# Radial mass-transfer law for a spinning rinse film

Liquid fed to the centre of a spinning wafer spreads as a film and takes up solute from the surface. We derive the local mass-transfer coefficient $k(r)$ for a surface at fixed concentration and a solute layer thin compared with the film. The film flow gives the wall shear rate, the shear rate gives the layer thickness, and the thickness gives the flux.

## 1. Notation and premises

- $r$ is the distance from the axis and $z$ the height above the wafer. The wafer has radius $R$ and angular velocity $\omega$.
- $u$, $v$, $w$ are the radial, azimuthal and normal velocities in the frame that turns with the wafer.
- $Q$ is the volume flow rate, $h(r)$ the film thickness, $\nu$ the kinematic viscosity, $\rho$ the density and $D$ the solute diffusivity.
- $s(r)=\partial_z u|_{z=0}$ is the wall shear **rate**. The wall stress is $\rho\nu s$.
- $c$ is the solute concentration, with $c_w$ its value at the wall and $c_0$ its value in the feed.
- A prime is the derivative of a function of one variable.

The flux $j$ counts positive from the wall into the liquid. The coefficient $k$ refers to the feed concentration:

$$\theta=\frac{c-c_0}{c_w-c_0},\qquad j=k\,(c_w-c_0),\qquad k=-D\,\partial_z\theta\big|_{z=0}. \tag{1}$$

**P1. Liquid.** It is Newtonian, incompressible and isothermal, with uniform $\nu$, $\rho$ and $D$. The flow is steady, laminar and axisymmetric. The film covers the wafer and does not evaporate.

**P2. Slender film.** $h\ll r$, so radial derivatives are dropped from the viscous and diffusion terms. The liquid does not slip at the wall. Gravity and surface tension are left out, and the gas exerts a uniform pressure and no shear. The pressure in the film is then uniform.

**P3. Force balance.** Viscous stress balances the centrifugal force. The Coriolis force and the inertia of the motion relative to the wafer are dropped from the radial equation.

**P4. Solute.** It is dilute and obeys Fick's law. It does not react in the liquid, alter the flow or cross the free surface.

**P5. Wall.** $c=c_w$, a constant, for $r\ge r_0$. The liquid reaches the starting radius $r_0$ with the feed concentration $c_0$.

**P6. Thin layer.** The thickness $\delta(r)$ of the solute layer satisfies $\delta\ll h$.

**P7. Start at the axis.** $r_0\to0$, with the flow given by P3 continued inward to the axis.

Section 3 turns P3 into an inequality. Sections 8 and 9 give the sensitivity of the result to P7 and P6.

## 2. The film flow

Under P1 and P2, continuity and the radial and azimuthal momentum equations in the rotating frame are

$$\frac1r\,\partial_r(ru)+\partial_z w=0, \tag{2}$$

$$u\,\partial_r u+w\,\partial_z u-2\omega v-\frac{v^2}{r}=\omega^2r+\nu\,\partial_z^2u, \tag{3}$$

$$u\,\partial_r v+w\,\partial_z v+\frac{uv}{r}+2\omega u=\nu\,\partial_z^2v. \tag{4}$$

**Profile.** P3 sets the left side of (3) to zero, so $\nu\,\partial_z^2u=-\omega^2r$. Integrate once with $\partial_zu=0$ at $z=h$, and again with $u=0$ at $z=0$:

$$u=\frac{\omega^2r}{\nu}\left(hz-\frac{z^2}{2}\right)=\frac{\omega^2rh^2}{\nu}\,f(\zeta),\qquad \zeta=\frac zh,\quad f=\zeta-\frac{\zeta^2}{2}. \tag{5}$$

**Thickness.** No liquid is lost, so the whole feed crosses each circle of radius $r$. With $\int_0^1f\,d\zeta=1/3$,

$$Q=2\pi r\int_0^hu\,dz=\frac{2\pi\omega^2r^2h^3}{3\nu},\qquad h=\left(\frac{3\nu Q}{2\pi\omega^2r^2}\right)^{1/3}. \tag{6}$$

**Wall shear rate.** Differentiate (5) at $z=0$ and insert (6):

$$s=\frac{\omega^2rh}{\nu}=G\,r^{1/3},\qquad G=\frac{\omega^2}{\nu}\left(\frac{3\nu Q}{2\pi\omega^2}\right)^{1/3}. \tag{7}$$

The driving force grows as $r$ and the film thins as $r^{-2/3}$. Their product gives the exponent $1/3$.

**Normal velocity.** The volume flow below height $z$ is

$$q=2\pi r\int_0^zu\,d\tilde z=\frac Q2\left(3\zeta^2-\zeta^3\right).$$

Equation (2) with $w=0$ at the wall gives $2\pi r\,w=-\partial_rq$, while $2\pi r\,u=\partial_zq$. Since $q$ depends on $r$ and $z$ through $\zeta$ alone, and $h'/h=-2/(3r)$,

$$w=\zeta h'u=-\frac{2z}{3r}\,u. \tag{8}$$

The liquid moves along surfaces of constant $\zeta$, which approach the wall as the film thins. The convective derivative is therefore

$$u\,\partial_r+w\,\partial_z=u\,\partial_r\big|_\zeta. \tag{9}$$

## 3. The condition behind P3

Evaluate the dropped terms on the solution (5). Define

$$\lambda=\frac{\omega h^2}{\nu},\qquad\text{so that}\qquad u=\omega r\lambda f(\zeta).$$

**Inertia.** By (6), $\lambda\propto r^{-4/3}$, so $u\propto r^{-1/3}$ at fixed $\zeta$. Then (9) gives

$$u\,\partial_ru+w\,\partial_zu=-\frac{u^2}{3r}=-\tfrac13\,\omega^2r\,\lambda^2f^2.$$

The largest value of $f$ is $1/2$, at the free surface. This term is thus at most $\lambda^2/12$ of the centrifugal term $\omega^2r$.

**Coriolis force.** The first three terms of (4) are of order $\lambda^2$ relative to its viscous term. To leading order, $\nu\,\partial_z^2v=2\omega u$. With $v=0$ at the wall and $\partial_zv=0$ at the free surface,

$$v=2\omega r\lambda^2\left(\frac{\zeta^3}{6}-\frac{\zeta^4}{24}-\frac{\zeta}{3}\right).$$

The bracket falls monotonically from $0$ to $-5/24$, so the liquid lags the wafer. The term $2\omega v$ is at most $5\lambda^2/6$ of $\omega^2r$ in magnitude. The term $v^2/r$ is of relative order $\lambda^4$.

P3 therefore requires $\lambda^2\ll1$. Insert (6) to express this through a radius:

$$\lambda^2=\left(\frac{r_\lambda}{r}\right)^{8/3},\qquad r_\lambda=\left(\frac{3Q}{2\pi\sqrt{\nu\omega}}\right)^{1/2}. \tag{10}$$

The condition is met outside a central zone whose size is $r_\lambda$.

## 4. The solute equation near the wall

By P1, P2 and P4, steady convection balances diffusion normal to the wall:

$$u\,\partial_r\theta+w\,\partial_z\theta=D\,\partial_z^2\theta. \tag{11}$$

The boundary conditions are $\theta=1$ at $z=0$ and $\partial_z\theta=0$ at $z=h$. The arriving liquid has $\theta=0$.

P6 makes two simplifications.

1. Equation (5) reads $u=sz\,[1-z/(2h)]$. In the layer $z$ is of order $\delta$, so to leading order in $\delta/h$ the profile is linear.
2. The free surface lies at $z/\delta=h/\delta\gg1$. Its condition is replaced by $\theta\to0$ as $z/\delta\to\infty$.

Keep $s(r)$ as a general positive function for now; Section 8 needs that case. Put $u=sz$ into (2) and integrate from the wall:

$$u=sz,\qquad w=-\frac{(rs)'}{2r}\,z^2. \tag{12}$$

For $s=Gr^{1/3}$ this gives $w=-2sz^2/(3r)$, in agreement with (8).

Both convective terms must be kept. With $\theta$ changing by order one over the distances $r$ and $\delta$, each is of order $s\delta/r$. Equation (11) becomes

$$sz\,\partial_r\theta-\frac{(rs)'}{2r}\,z^2\,\partial_z\theta=D\,\partial_z^2\theta,\qquad\theta(r,0)=1,\quad\theta(r,\infty)=0. \tag{13}$$

## 5. Similarity solution

**Reduction.** Problem (13) contains no imposed length in $z$. Try

$$\theta=F(\eta),\qquad\eta=\frac{z}{\delta(r)}.$$

The derivatives are

$$\partial_r\theta=-\frac{\delta'}{\delta}\,\eta F',\qquad\partial_z\theta=\frac{F'}{\delta},\qquad\partial_z^2\theta=\frac{F''}{\delta^2}.$$

Insert them in (13), write $z=\eta\delta$ and multiply by $\delta^2/D$:

$$F''+\frac1D\left[s\,\delta^2\delta'+\frac{(rs)'}{2r}\,\delta^3\right]\eta^2F'=0.$$

$F$ must not depend on $r$, so the bracket must be a constant. The constant must be positive for $F$ to decay. Its value sets the scale of $\delta$ and cancels from $\theta$. Choose $3D$:

$$F''+3\eta^2F'=0, \tag{14}$$

$$s\,\delta^2\delta'+\frac{(rs)'}{2r}\,\delta^3=3D. \tag{15}$$

**Concentration profile.** Equation (14) gives $F'\propto e^{-\eta^3}$. The substitution $p=t^3$ turns the normalising integral into a gamma function:

$$\int_0^\infty e^{-t^3}dt=\frac13\int_0^\infty p^{-2/3}e^{-p}\,dp=\tfrac13\Gamma(1/3)=\Gamma(4/3).$$

Its value is 0.8930. The solution with $F(0)=1$ and $F(\infty)=0$ is

$$F(\eta)=\frac{1}{\Gamma(4/3)}\int_\eta^\infty e^{-t^3}dt,\qquad F'(\eta)=-\frac{e^{-\eta^3}}{\Gamma(4/3)}. \tag{16}$$

The definition (1) now gives

$$k=-\frac{D\,F'(0)}{\delta}=\frac{D}{\Gamma(4/3)\,\delta}. \tag{17}$$

**Solute carried by the layer.** Integration by parts gives

$$\int_0^\infty\eta F\,d\eta=\frac{1}{2\Gamma(4/3)}\int_0^\infty\eta^2e^{-\eta^3}d\eta=\frac{1}{6\,\Gamma(4/3)}.$$

The solute flow through the circle of radius $r$, in excess of that brought by the feed, is then

$$\dot M(r)=2\pi r\,(c_w-c_0)\int_0^\infty sz\,\theta\,dz=\frac{\pi\,rs\,\delta^2}{3\,\Gamma(4/3)}\,(c_w-c_0). \tag{18}$$

**Layer thickness.** Multiply (15) by $3r(rs)^{1/2}$. The left side becomes a total derivative:

$$\frac{d}{dr}\left[(rs)^{3/2}\delta^3\right]=9D\,r\,(rs)^{1/2}.$$

By (18), the quantity in brackets is proportional to $|\dot M|^{3/2}$. By P5 the liquid carries no excess solute at $r_0$, so the bracket vanishes there. This fixes the constant of integration, also when $r_0\to0$:

$$\delta^3=\frac{9D\,I(r)}{(rs)^{3/2}},\qquad I(r)=\int_{r_0}^r\tilde r\,\big[\tilde r\,s(\tilde r)\big]^{1/2}d\tilde r. \tag{19}$$

Combine (17) and (19):

$$k(r)=\frac{(D^2/9)^{1/3}}{\Gamma(4/3)}\;\frac{(rs)^{1/2}}{I(r)^{1/3}}. \tag{20}$$

The numerator contains the local shear rate. The integral $I$ contains the uptake at all smaller radii.

## 6. The radial law

Insert the film shear rate (7). Then $(rs)^{1/2}=G^{1/2}r^{2/3}$, and with P7

$$I(r)=G^{1/2}\int_0^r\tilde r^{\,5/3}d\tilde r=\tfrac38\,G^{1/2}r^{8/3}.$$

Equation (19) gives the thickness:

$$\delta=\frac32\left(\frac DG\right)^{1/3}r^{2/9}=\left(\frac{27\,D\,r}{8\,s}\right)^{1/3}. \tag{21}$$

In (20) the power of $G$ is $\tfrac12-\tfrac16=\tfrac13$ and the power of $r$ is $\tfrac23-\tfrac89=-\tfrac29$. The result is

$$\boxed{\,k(r)=\frac{(D^2/9)^{1/3}}{\Gamma(4/3)}\left(\frac{8G}{3}\right)^{1/3}r^{-2/9}=\frac{2\,(D^2G)^{1/3}}{3\,\Gamma(4/3)}\;r^{-2/9}\,} \tag{22}$$

with $G$ from (7), under premises P1–P7. The concentrations do not enter $k$. The law therefore covers both release from the wall ($c_w>c_0$) and uptake by it ($c_w<c_0$).

**Dimensions.** $G$ has the unit $\mathrm{m^{-1/3}\,s^{-1}}$, so $(D^2G)^{1/3}$ has the unit $\mathrm{m^{11/9}\,s^{-1}}$. The factor $r^{-2/9}$ makes $k$ a velocity.

**Role of the normal flow.** With $\delta\propto r^{2/9}$ and $rs\propto r^{4/3}$, the two terms of (15) are $2/9$ and $2/3$ of $s\delta^3/r$. Their sum, set equal to $3D$, returns (21). The second term comes from $w$ and supplies three quarters of the sum. Omitting $w$ would keep the exponent of $r$ but make $k$ too small by the factor $4^{1/3}$.

## 7. Consequences

**Operating variables.** Equation (7) can be written $G=(3/2\pi)^{1/3}\,\omega^{4/3}Q^{1/3}\nu^{-2/3}$. Hence

$$k=C\,D^{2/3}\,\omega^{4/9}\,Q^{1/9}\,\nu^{-2/9}\,r^{-2/9},\qquad C=\frac{2}{3\,\Gamma(4/3)}\left(\frac{3}{2\pi}\right)^{1/9}, \tag{23}$$

where $C$ = 0.688. With the Schmidt number $\mathrm{Sc}=\nu/D$, the dimensionless form is

$$\frac{kr}{D}=C\left(\frac{\omega r^2}{\nu}\right)^{4/9}\left(\frac{Q}{\nu r}\right)^{1/9}\mathrm{Sc}^{1/3}. \tag{24}$$

- Doubling the spin speed multiplies $k$ by 1.36.
- Doubling the flow rate multiplies $k$ by 1.08.
- Doubling the radius multiplies $k$ by 0.857. The shear rate rises outward, yet $k$ falls, because the layer thickens.

The ratio $k(r)/k(R)=(R/r)^{2/9}$ contains none of $\omega$, $Q$, $\nu$ and $D$. Within the premises these variables change the level of the transfer and leave its radial shape unchanged. The smallest coefficient is at the edge.

**Mean coefficient.** The divergence of (22) at the axis is integrable. The mean over a disc of radius $r$ is

$$\bar k(r)=\frac{2}{r^2}\int_0^rk(\tilde r)\,\tilde r\,d\tilde r=\frac{2}{2-2/9}\,k(r)=\frac98\,k(r). \tag{25}$$

The disc therefore releases solute at the rate

$$\dot M(r)=\tfrac98\,\pi r^2\,k(r)\,(c_w-c_0)\propto r^{16/9}. \tag{26}$$

**Solute balance.** Equation (21) gives $s\delta^2=27Dr/(8\delta)$. Put this in (18) and use (17): the result is (26). The solute carried through the circle equals the solute released inside it.

## 8. Weight of the central zone

P7 continues (7) into the zone $r<r_\lambda$, where $\lambda^2$ is not small. Equation (20) shows how a change near the axis propagates outward.

Let the shear rate inside some radius $r_1$ be any other positive function for which $I$ is finite, or let the layer start at some $r_0\le r_1$. Keep P6, and keep $s=Gr^{1/3}$ for $r>r_1$. Outside $r_1$ the change adds a constant to $I$:

$$I(r)=\tfrac38\,G^{1/2}\left(r^{8/3}+\beta\,r_1^{8/3}\right).$$

Here $\beta$ is a pure number fixed by the inner zone. Since $I(r_1)\ge0$, it obeys $\beta\ge-1$. By (20), the changed coefficient $k_\beta$ is related to (22) by

$$\frac{k_\beta}{k}=\left[1+\beta\left(\frac{r_1}{r}\right)^{8/3}\right]^{-1/3},\qquad r>r_1. \tag{27}$$

The relative effect of the inner zone decays as $r^{-8/3}$.

A layer that starts at $r_0=r_1$ has $I(r_1)=0$, so $\beta=-1$:

$$\frac{k_{-1}}{k}=\left[1-\left(\frac{r_0}{r}\right)^{8/3}\right]^{-1/3}. \tag{28}$$

A start "near the axis" thus means $(r_0/r)^{8/3}\ll1$. For $r_0=r_\lambda$, equation (10) makes the factor (28) equal to $(1-\lambda^2)^{-1/3}$. Removing the source from the whole central zone changes $k$ by a relative amount of order $\lambda^2$, the order already dropped in P3.

## 9. The condition behind P6

Define the thickness ratio $\varepsilon=\delta/h$, with $\delta$ from (21). It grows as $r^{2/9+2/3}=r^{8/9}$.

**Equation with the full profile.** Return to (11) with $u=shf(\zeta)$ from (5) and (7). By (9),

$$s\,h^3f\,\partial_r\theta\big|_\zeta=D\,\partial_\zeta^2\theta.$$

Equation (21) gives $sh^3=27Dr/(8\varepsilon^3)$. Change to the variables $\varepsilon$ and $\eta=\zeta/\varepsilon$, for which

$$r\,\partial_r\big|_\zeta=\tfrac89\left(\varepsilon\,\partial_\varepsilon-\eta\,\partial_\eta\right),\qquad f=\varepsilon\eta\left(1-\tfrac12\varepsilon\eta\right).$$

The equation becomes

$$\partial_\eta^2\theta=3\eta\left(1-\tfrac12\varepsilon\eta\right)\left(\varepsilon\,\partial_\varepsilon\theta-\eta\,\partial_\eta\theta\right). \tag{29}$$

**Expansion.** Put $\theta=F(\eta)+\varepsilon F_1(\eta)+\dots$ The free surface lies at $\eta=1/\varepsilon$. There the gradient (16) carries the factor $e^{-1/\varepsilon^3}$, which vanishes faster than any power of $\varepsilon$. Decay at infinity therefore remains the outer condition in this expansion.

Order $\varepsilon^0$ returns (14). Order $\varepsilon^1$ gives

$$LF_1\equiv F_1''+3\eta^2F_1'-3\eta F_1=\tfrac32\,\eta^3F',\qquad F_1(0)=F_1(\infty)=0.$$

Differentiating and using $F''=-3\eta^2F'$ gives two identities:

$$L(\eta F)=2F',\qquad L(\eta^2F')=(2-15\eta^3)\,F'.$$

Their difference is $15\eta^3F'$. Hence

$$F_1=\tfrac1{10}\left(\eta F-\eta^2F'\right),\qquad F_1'(0)=\tfrac1{10}.$$

This function meets both boundary conditions. It is unique: a solution of $Ly=0$ has $y''=3\eta y$ wherever $y'=0$, so it has no positive maximum and no negative minimum. If it vanishes at both ends, it vanishes throughout.

**Corrected coefficient.** The wall gradient is now $-\partial_\eta\theta=1/\Gamma(4/3)-\varepsilon/10$. To first order in $\varepsilon$,

$$k^{(1)}=k\left[1-\frac{\Gamma(4/3)}{10}\,\varepsilon\right]. \tag{30}$$

The correction is negative: the parabolic profile is slower than its tangent at the wall and carries less solute away.

**Run-off.** Let $c_m$ be the flow-averaged concentration at radius $r$, so that $\dot M=Q\,(c_m-c_0)$. Equations (6) and (7) give $Q=2\pi rsh^2/3$. Dividing (18) by this yields, to leading order,

$$\theta_m=\frac{c_m-c_0}{c_w-c_0}=\frac{\varepsilon^2}{2\,\Gamma(4/3)}. \tag{31}$$

A thin layer thus implies that the mixed run-off stays near the feed concentration.

**Radial window.** From (21) and (7), $\varepsilon^3=27D\nu/(8\omega^2h^4)$. Multiply by $\lambda^2=\omega^2h^4/\nu^2$:

$$\varepsilon^3\lambda^2=\frac{27}{8\,\mathrm{Sc}}. \tag{32}$$

P3 and P6 can hold together only if $\mathrm{Sc}\gg1$. With (10),

$$\varepsilon=\left(\frac{r}{r_\varepsilon}\right)^{8/9},\qquad r_\varepsilon=r_\lambda\left(\frac{8\,\mathrm{Sc}}{27}\right)^{3/8}. \tag{33}$$

The conditions $\lambda^2\ll1$ and $\varepsilon\ll1$ place the law (22) between $r_\lambda$ and $r_\varepsilon$. Spin speed and flow rate move both radii by the same factor. Their ratio is set by the Schmidt number.

## 10. Dependence on temperature

Compare two isothermal rinses at equal $\omega$, $Q$ and $r$. Label them c (cold) and h (hot). Add one premise.

**P8.** The diffusivity obeys the Stokes–Einstein law $D=k_BT/(6\pi\rho\nu a)$ for a dilute sphere of radius $a$ without slip. Here $T$ is the absolute temperature and $k_B$ Boltzmann's constant. The radius $a$ and the density $\rho$ are the same in both rinses.

Then

$$\frac{D_{\rm h}}{D_{\rm c}}=\frac{T_{\rm h}}{T_{\rm c}}\,\frac{\nu_{\rm c}}{\nu_{\rm h}}, \tag{34}$$

and (23) gives

$$\frac{k_{\rm h}}{k_{\rm c}}=\left(\frac{D_{\rm h}}{D_{\rm c}}\right)^{2/3}\left(\frac{\nu_{\rm c}}{\nu_{\rm h}}\right)^{2/9}=\left(\frac{T_{\rm h}}{T_{\rm c}}\right)^{2/3}\left(\frac{\nu_{\rm c}}{\nu_{\rm h}}\right)^{8/9}. \tag{35}$$

The ratio is the same at every radius. Viscosity acts twice: through the diffusivity, with exponent $2/3$, and through the wall shear rate, with exponent $2/9$.

Equations (6), (21), (10) and (33) give the other scalings:

$$h\propto\nu^{1/3},\qquad\delta\propto T^{1/3}\nu^{-1/9},\qquad r_\lambda\propto\nu^{-1/4},\qquad r_\varepsilon\propto T^{-3/8}\nu^{1/2}.$$

Raising $T$ and lowering $\nu$ thins the film and thickens the solute layer. It also narrows the radial window from both ends.

## 11. Numerical illustration: a hot-water rinse

**Conditions.** A wafer of radius 150 mm spins at 100 rad/s and is fed with 20 cm³/s. The cold rinse runs at 293 K and the hot rinse at 343 K.

**Assumed parameters.** A model liquid stands for the water, and all results below are the model's.

- The assumed kinematic viscosity is 1.0 mm²/s when cold and 0.4 mm²/s when hot, at equal density.
- The assumed diffusivity of the solute in the cold liquid is 2.0 × 10⁻¹⁰ m²/s.
- The assumed difference $c_w-c_0$ is 1 mol/m³ in both rinses.

Equation (34) gives a hot diffusivity of 5.85 × 10⁻¹⁰ m²/s. The Schmidt number falls from 5000 to 683.

**Local values.** The table uses (6) for $h$, (7) for $s$, (21) for $\delta$, (17) for $k$ and (30) for $k^{(1)}$.

| Quantity | Cold, 100 mm | Cold, 150 mm | Hot, 100 mm | Hot, 150 mm |
|---|---|---|---|---|
| $h$ (µm) | 45.7 | 34.9 | 33.7 | 25.7 |
| $s$ (1/s) | 4.57 × 10⁴ | 5.23 × 10⁴ | 8.42 × 10⁴ | 9.64 × 10⁴ |
| $\delta$ (µm) | 11.4 | 12.5 | 13.3 | 14.5 |
| $k$ (µm/s) | 19.7 | 18.0 | 49.3 | 45.1 |
| $\lambda^2$ | 0.0436 | 0.0148 | 0.0804 | 0.0273 |
| $\varepsilon$ | 0.249 | 0.357 | 0.395 | 0.566 |
| $k^{(1)}$ (µm/s) | 19.2 | 17.4 | 47.6 | 42.8 |

**Check of the premises.**

- P2: the largest $h/r$ in the table is 4.6 × 10⁻⁴.
- Window: $r_\lambda$ and $r_\varepsilon$ are 30.9 mm and 478 mm for the cold film. They are 38.9 mm and 285 mm for the hot film. Both tabulated radii lie inside both windows.
- P3: $\lambda^2$ is below one tenth in all four cases.
- P6: $\varepsilon$ is largest at the edge of the hot film. There the first-order term of (30) lowers $k$ by 5.1 %, and the profile (16) has fallen to $F(1/\varepsilon)$ = 4.3 × 10⁻⁴ at the free surface.
- P7: by (28), starting the hot layer at $r_\lambda$ would raise $k$ by 2.8 % at 100 mm and by 0.93 % at the edge.

**Whole wafer.** With P7, equation (26) gives a release rate of 1.43 × 10⁻⁶ mol/s in the cold rinse and 3.58 × 10⁻⁶ mol/s in the hot rinse. The zone $r<r_\lambda$, where the flow is continued by assumption, contributes the share $(r_\lambda/R)^{16/9}$. This is 6.0 % and 9.1 % respectively. By (31), the run-off leaves the edge with $\theta_m$ = 0.0715 when cold and 0.179 when hot.

**Gain from heating.** In (35) the larger diffusivity contributes a factor 2.05 and the larger shear rate a factor 1.23. The hot rinse thus has 2.51 times the coefficient of the cold rinse, although its solute layer is thicker. With the first-order correction (30), the ratio at the wafer edge is 2.46.

The hot and cold coefficients $k(r)$ of (22) fall along parallel lines of slope $-2/9$ on logarithmic axes, a factor 2.51 apart, here for $\omega$ = 100 rad/s and $Q$ = 20 cm³/s. The corrected coefficient $k^{(1)}$ of (30) drops further below each line as $\varepsilon$ grows outward, by 3.2 % (cold) and 5.1 % (hot) at the edge. To the left of the marked radii $r_\lambda$, P3 fails and the curves are only the continuation assumed in P7.

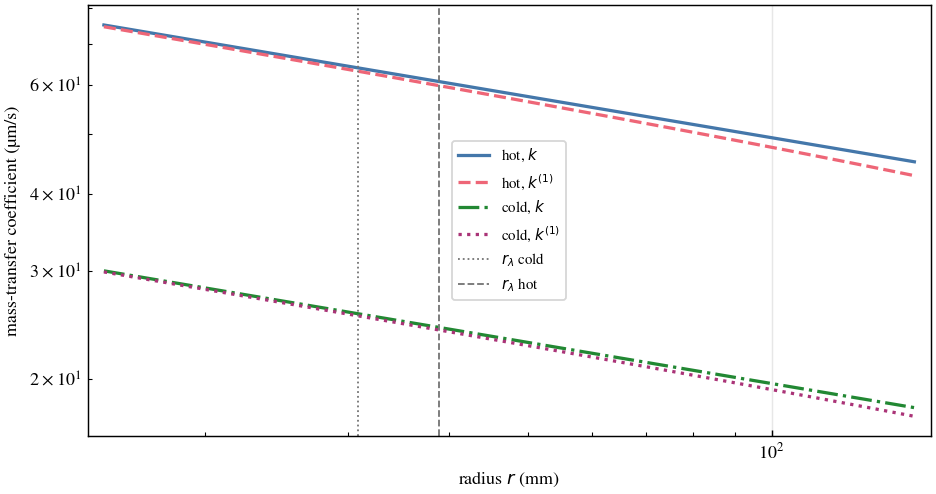

